# Residual spread after replica-based compensation: a model of six signs

**Conventions.** Delay shifts are deviations from nominal with zero mean; positive means slow. Ring-oscillator readings are scaled to path delay and taken at zero body bias. The bias is then set once and held. A forward bias $V_B>0$ shortens every path of the block by $c=kV_B$, with the same constant $k$ for all paths.

## Model

One block has a common shift $g$, four ring oscillators with errors $e_i$, and a path with local shift $\ell$:

$$g=G\sigma,\qquad e_i=s\,\varepsilon_i,\qquad \ell=L\tau .$$

The six signs $\sigma,\varepsilon_1,\dots,\varepsilon_4,\tau=\pm1$ are independent and fair, so the $2^6$ outcomes are equally likely. The variances are $G^2$, $s^2$ and $L^2$.

Readings and their mean:

$$r_i=g+e_i,\qquad \bar r=G\sigma+\frac{sK}{4},\qquad K=\sum_{i=1}^4\varepsilon_i .$$

Linear correction with equal weights: $c=w\bar r$. The corrected path shift is

$$d=u+\ell,\qquad u=g-c=(1-w)G\sigma-\frac{wsK}{4}.$$

The part $u$ is shared by all paths under the same bias.

## Closed solution

$K=4,2,0,-2,-4$ occurs with probabilities $\tfrac1{16},\tfrac4{16},\tfrac6{16},\tfrac4{16},\tfrac1{16}$. Hence $\langle K\rangle=0$ and $\langle K^2\rangle=4$. Since $\sigma$ and $K$ are independent,

$$\langle u^2\rangle=(1-w)^2G^2+\frac{w^2s^2}{4}.$$

Setting the derivative with respect to $w$ to zero gives

$$w_*=\frac{4G^2}{4G^2+s^2},\qquad V\equiv\langle u^2\rangle_{\min}=\frac{G^2s^2}{4G^2+s^2}.$$

The second derivative, $2G^2+s^2/2$, is positive, so this is the minimum.

The sign $\tau$ enters neither $g$ nor $c$, so $\langle u\ell\rangle=0$ and

$$\langle d^2\rangle=V+L^2 .$$

The local term is unchanged. For a second path whose local shift is independent of all six signs, the covariance of the two corrected delays is $V$; before correction it was $G^2$.

## Numbers

Assumed model parameters: $G=$ 6 ps, $s=$ 4 ps, $L=$ 3 ps, $k=$ 20 ps/V. Then $w_*=$ 0.900.

Outcomes for a slow block, $\sigma=+1$:

| $K$ | probability × 16 | $\bar r$ (ps) | $c$ (ps) | $V_B$ (V) | $u$ (ps) |
|---|---|---|---|---|---|
| 4 | 1 | 10.0 | 9.0 | 0.45 | -3.0 |
| 2 | 4 | 8.0 | 7.2 | 0.36 | -1.2 |
| 0 | 6 | 6.0 | 5.4 | 0.27 | 0.6 |
| −2 | 4 | 4.0 | 3.6 | 0.18 | 2.4 |
| −4 | 1 | 2.0 | 1.8 | 0.09 | 4.2 |

Here the probabilities are conditional on $\sigma=+1$. Reversing $\sigma$ and $K$ together reverses $\bar r$, $c$, $V_B$ and $u$, so a fast block gives the same mean square.

- Weighted mean of $u^2$ from the table: 3.60 ps².
- Closed formula for $V$: 3.60 ps².
- Common standard deviation: from 6 ps to 1.90 ps.
- Total standard deviation of the path: from 6.71 ps to 3.55 ps.

## Comparison with the general statement

Take $m$ replicas and any distributions for which $g,e_1,\dots,e_m,\ell$ are mutually uncorrelated and have zero means and variances $G^2$ for $g$, $s^2$ for every $e_i$ and $L^2$ for $\ell$. Let $c=\sum_i a_ir_i$ and $A=\sum_i a_i$. Then

$$\langle(g-c)^2\rangle=(1-A)^2G^2+s^2\sum_i a_i^2,$$

$$\sum_i a_i^2=\frac{A^2}{m}+\sum_i\left(a_i-\frac Am\right)^2 .$$

At fixed $A$, equal weights are best. Completing the square in $A$ then gives

$$(1-A)^2G^2+\frac{A^2s^2}{m}=\frac{G^2s^2}{mG^2+s^2}+\left(G^2+\frac{s^2}{m}\right)\left(A-\frac{mG^2}{mG^2+s^2}\right)^2 .$$

Therefore

$$\boxed{V_m=\frac{G^2s^2}{mG^2+s^2},\qquad \langle d^2\rangle_{\min}=V_m+L^2}$$

For $m=4$ this is the six-sign result, term by term: the proof uses means, variances and zero correlations, and the signs supply them.

The common variance $\langle u^2\rangle$ is compared with the total variance $\langle d^2\rangle$ of the path, both as functions of the weight $w$ in the six-sign model, with $G=$ 6 ps, $s=$ 4 ps and $L=$ 3 ps held fixed. Both curves have their minimum at $w_*=$ 0.900, and the distance between them is $L^2$ at every weight, so the total never falls to the line at $L^2$.

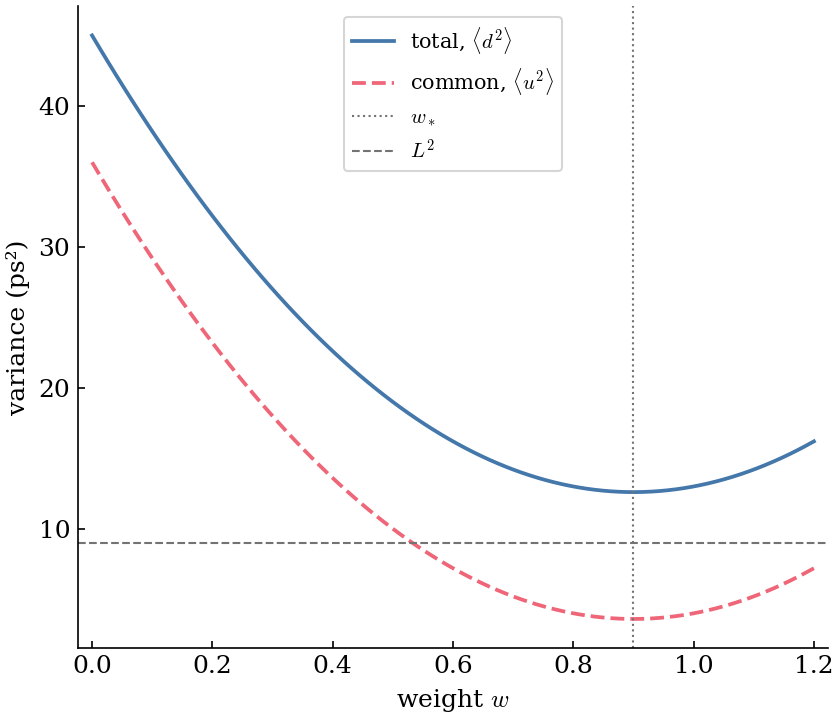

Two consequences:

1. **Subtracting the full mean reading overcorrects.** With $A=1$ and equal weights the common variance is $s^2/m$, which exceeds $V_m$ by $s^4/[m(mG^2+s^2)]$. In the model it is 4 ps² instead of 3.60 ps².
2. **More replicas do not remove the local part.** As $m\to\infty$, $V_m\to0$ and the total variance tends to $L^2$.

## Why "linear" matters

In the model $|sK/4|\le s$, and the chosen values satisfy $s<G$. So $\bar r$ has the sign of $g$ in every outcome. The nonlinear rule $c=G\,\mathrm{sgn}(\bar r)$ gives $u=0$ each time. Thus $V$ is the minimum over linear corrections, and the two-valued distribution permits a nonlinear one that does better. The local variance $L^2$ remains under this rule too, because $c$ is still independent of $\tau$.